# C-V and I-V barriers of a disordered PtSi/n-Si contact

## Problem

I consider a model PtSi contact on n-type Si with donor density $N$ = 10¹⁶ $\mathrm{cm^{-3}}$ at $T$ = 300 K. Its barrier varies along the interface. The local barrier maximum that an electron must cross has a Gaussian distribution with standard deviation $s$ = 50 mV.

The remaining data are:

| Quantity | Value | Origin |
|---|---|---|
| relative static permittivity of Si | 11.7 | compiled value at 300 K, Ioffe Institute |
| voltage intercept $V_i$ of the $1/C^2$ line | 0.60 V | assumed |
| effective density of states $N_c$ of the conduction band | 3 × 10¹⁹ $\mathrm{cm^{-3}}$ | assumed |
| lateral length $\ell$ of the disorder | 50 nm | assumed |

I want:

1. the barrier $\phi_{CV}$ from the capacitance;
2. the gap $\phi_{CV}-\phi_{IV}$, with its formula derived;
3. the barrier $\phi_{IV}$ and the factor by which the saturation current exceeds the value computed from $\phi_{CV}$;
4. the share of the area that carries half the current;
5. the spread I would infer if I put the whole gap down to disorder.

**Conventions.** Barriers are in volts, $q>0$ is the elementary charge, and $V_T=kT/q$ = 25.9 mV. The depth $x$ is measured from the metal into the Si. Reverse bias $V_R$ is positive, and $\psi=\psi_0+V_R$ is the mean band bending, with $\psi_0$ its value at zero bias. The image force has the same permittivity $\varepsilon_s$ as the static field.

**Premises.** The donors are uniform and fully ionised, electrons follow Boltzmann statistics, and holes and interface-state charge don't contribute to the capacitance. The mean barrier before image-force lowering, $\bar\phi$, doesn't depend on bias. Current crosses by thermionic emission, with the same Richardson constant everywhere and all area elements in parallel. The contact holds enough disorder lengths for an area average to equal the average over the distribution.

## Solution

### 1. What the capacitance measures

I start with the lateral average. Let $u(x)$ be the mean band bending at depth $x$, zero in the bulk and $\psi$ at the metal. The electron density is $Ne^{-u/V_T}$, so Poisson's equation reads

$$u''=\frac{qN}{\varepsilon_s}\left(1-e^{-u/V_T}\right).$$

I multiply by $u'$ and integrate from the bulk, where $u=u'=0$. The field magnitude at the metal follows:

$$E_m^2=\frac{2qN}{\varepsilon_s}\left[\psi-V_T\left(1-e^{-\psi/V_T}\right)\right].$$

At zero bias the exponential is 3.1 × 10⁻¹¹, and I drop it. The charge per area is then $Q=\varepsilon_sE_m=\sqrt{2q\varepsilon_sN(\psi-V_T)}$. With $C=dQ/d\psi$,

$$\frac{1}{C^2}=\frac{2(\psi_0+V_R-V_T)}{q\varepsilon_sN}.$$

This line reaches zero at $V_R=-V_i$ with $V_i=\psi_0-V_T$. The band bending is therefore

$\psi_0=V_i+V_T$ = 0.60 V + 0.0259 V = 0.626 V.

The conduction band edge in the bulk lies above the Fermi level by $q\xi$, with $N=N_ce^{-\xi/V_T}$. This gives

$\xi=V_T\ln(N_c/N)$ = 0.207 V.

The mean barrier is the sum of the two:

$\bar\phi=\psi_0+\xi$ = 0.833 V.

I still have to show that disorder leaves this mean intact. I build the barrier deviation at the metal from many lateral waves of wavenumber $1/\ell$, with random directions and independent phases. By the central limit theorem their sum is Gaussian as the number of waves grows, provided no single wave dominates. Within the fixed donor charge the deviation obeys Laplace's equation. Each wave therefore decays as $e^{-x/\ell}$, and its lateral mean is zero at every depth.

The depletion width is

$W=\sqrt{2\varepsilon_s\psi_0/(qN)}$ = 284 nm.

At that depth the standard deviation has fallen from 50 mV at the barrier maximum to 0.18 mV. I therefore treat the depletion edge as flat. This is the sense in which the disorder is small-scale: $\ell$ is shorter than $W$, and the capacitance responds to the mean.

The image term belongs to the energy of a single crossing electron. It isn't part of the mean electrostatic potential in Poisson's equation, so it doesn't enter the intercept. Hence

$\phi_{CV}=\bar\phi$ = 0.833 V.

### 2. The gap

**Image force.** An electron at depth $x$ is attracted by its image at distance $2x$ with the force $q^2/(16\pi\varepsilon_sx^2)$. Integrating from infinity gives the energy $-q^2/(16\pi\varepsilon_sx)$. Near the metal I take the field as constant, so without disorder the barrier profile is

$$\phi(x)=\bar\phi-E_mx-\frac{q}{16\pi\varepsilon_sx}.$$

Setting $d\phi/dx=0$ gives the position of the maximum and its lowering:

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon_sE_m}},\qquad \Delta\phi=2E_mx_m=\sqrt{\frac{qE_m}{4\pi\varepsilon_s}}.$$

In this field I neglect $V_T$ beside $\psi$, which leaves $E_m=\sqrt{2qN\psi/\varepsilon_s}$. Substitution gives

$$\Delta\phi=\left[\frac{q^3N\psi}{8\pi^2\varepsilon_s^3}\right]^{1/4}.$$

I define $\phi_{IV}$ in the limit of zero bias, so $\psi=\psi_0$. The numbers, with their units, are:

- $\varepsilon_s$ = 1.04 × 10⁻¹⁰ F/m
- $E_m$ = 4.40 × 10⁶ V/m
- $x_m$ = 2.64 nm
- $q^3N\psi_0/(8\pi^2\varepsilon_s^3)$ = 2.93 × 10⁻⁷ $\mathrm{V^4}$
- $\Delta\phi$ = 23.3 mV

Two checks on the steps I took:

- Keeping $V_T$ in the field would reduce $\Delta\phi$ by 0.24 mV.
- In the depletion approximation the field falls linearly to zero at $W$, so between the metal and $x_m$ it drops by 0.93 %.

**Disorder.** A deviation $\delta_0$ at the metal adds $\delta_0e^{-x/\ell}$ to the profile. The undisturbed profile is stationary at $x_m$. To first order in $\delta_0$, the maximum therefore changes in height by $\delta=\delta_0e^{-x_m/\ell}$, and the local barrier is

$$\phi_{loc}=\bar\phi-\Delta\phi+\delta.$$

Here $\delta$ is Gaussian with mean zero, and its standard deviation is the given $s$. At small bias $V$ each area element carries the current density

$$J_{loc}=A^*T^2e^{-\phi_{loc}/V_T}\left(e^{V/V_T}-1\right).$$

The measured current contains the average of $e^{-\delta/V_T}$. I complete the square in the exponent:

$$-\frac{\delta^2}{2s^2}-\frac{\delta}{V_T}=-\frac{(\delta+s^2/V_T)^2}{2s^2}+\frac{s^2}{2V_T^2}.$$

The remaining Gaussian integrates to one, so

$$\left\langle e^{-\delta/V_T}\right\rangle=\exp\left(\frac{s^2}{2V_T^2}\right).$$

The I-V barrier is defined by writing the whole current density as $A^*T^2e^{-\phi_{IV}/V_T}(e^{V/V_T}-1)$. Comparing exponents gives

$$\phi_{IV}=\bar\phi-\Delta\phi-\frac{s^2}{2V_T}.$$

With $\phi_{CV}=\bar\phi$ and $V_T=kT/q$, the gap is

$$\boxed{\phi_{CV}-\phi_{IV}=\left[\frac{q^3N\psi_0}{8\pi^2\varepsilon_s^3}\right]^{1/4}+\frac{qs^2}{2kT}}$$

The disorder term is

$s^2/(2V_T)$ = (50 mV)² / (2 × 25.9 mV) = 48.4 mV.

The gap is therefore

$\phi_{CV}-\phi_{IV}$ = 23.3 mV + 48.4 mV = 71.6 mV.

At these data the disorder term is the larger of the two.

The disorder term grows as $s^2$, whereas the image-force term stays constant, and the two are equal at $s$ = 34.7 mV. The plot shows both terms and their sum, the gap, against $s$, with $N$ = 10¹⁶ $\mathrm{cm^{-3}}$, $T$ = 300 K and $V_i$ = 0.60 V held fixed. Below the crossing most of the gap comes from the image force, and above it most comes from disorder.

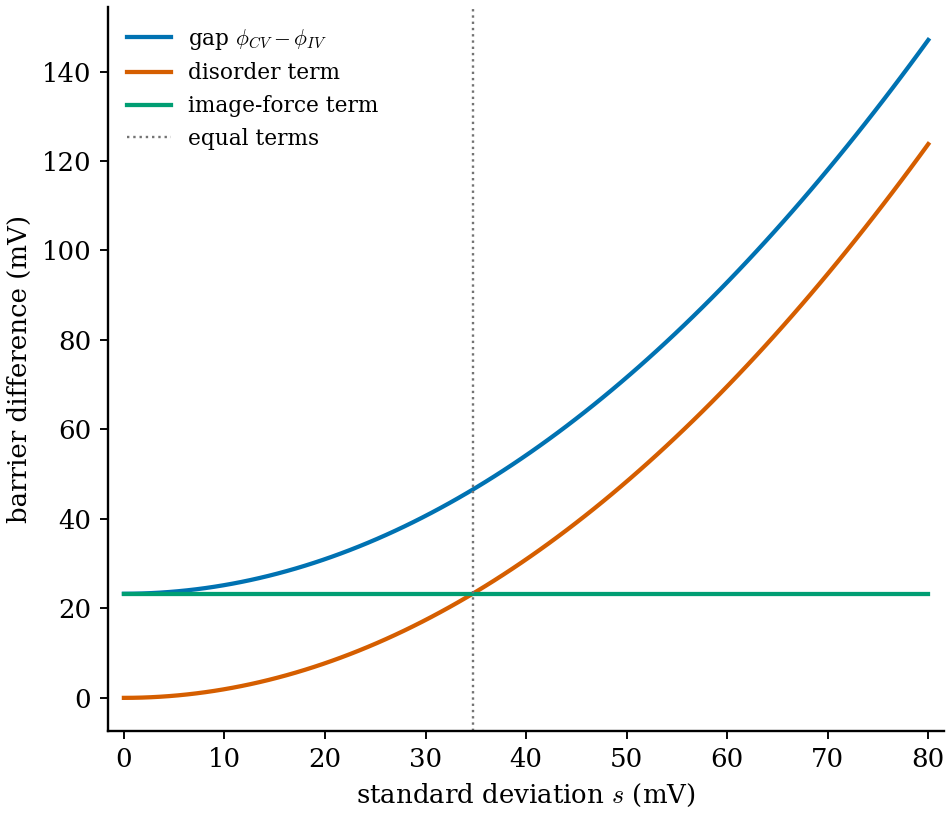

### 3. The I-V barrier and the current

Subtracting the gap gives

$\phi_{IV}$ = 0.833 V − 0.0716 V = 0.761 V.

The saturation current exceeds the value computed from $\phi_{CV}$ by the factor $e^{(\phi_{CV}-\phi_{IV})/V_T}$. Since the gap is a sum, the factor is a product:

| Contribution | Shift (mV) | Current factor |
|---|---|---|
| image force | 23.3 | 2.46 |
| Gaussian disorder | 48.4 | 6.49 |
| both | 71.6 | 16.0 |

### 4. Where the current flows

The completed square shows more than the average. Weighted by current, $\delta$ is again Gaussian with standard deviation $s$, but its centre lies at $-s^2/V_T$ = −96.7 mV. This is twice the shift that disorder gives to $\phi_{IV}$.

Half the current crosses where $\delta$ lies below that centre. The corresponding share of the area is

$$a=\int_{-\infty}^{-s^2/V_T}\frac{e^{-\delta^2/2s^2}}{s\sqrt{2\pi}}\,d\delta=\frac12\,\mathrm{erfc}\left(\frac{s}{\sqrt2\,V_T}\right).$$

With $s/V_T$ = 1.93, I get $a$ = 2.66 %.

This centre is also the right place to test the first-order step. I put a deviation there and locate the maximum of the full profile, including $\delta_0e^{-x/\ell}$. Its height exceeds the first-order value by 0.72 mV, which is less than a twentieth of the gap.

The Gaussian also has a tail at negative barriers, where the emission formula has no barrier to act on. In the current integral this tail has the share 2.0 × 10⁻⁴⁶, so cutting it off leaves the printed results unchanged.

### 5. The spread inferred without the image force

If I set the whole gap equal to $s_{app}^2/(2V_T)$, I infer

$$s_{app}=\sqrt{2V_T(\phi_{CV}-\phi_{IV})}=\sqrt{s^2+2V_T\Delta\phi}.$$

This gives $s_{app}$ = 60.9 mV instead of 50 mV. The image-force term must therefore be subtracted from the gap before the spread is extracted.

## Answers for the model contact

| Quantity | Value |
|---|---|
| $\phi_{CV}$ | 0.833 V |
| $\phi_{CV}-\phi_{IV}$ | 71.6 mV |
| $\phi_{IV}$ | 0.761 V |
| saturation-current factor | 16.0 |
| area carrying half the current | 2.66 % |
| spread inferred without image force | 60.9 mV |

The two absolute barriers rest on the assumed $V_i$ and $N_c$. The gap doesn't contain $N_c$, and $V_i$ enters it through the fourth root of $\psi_0$.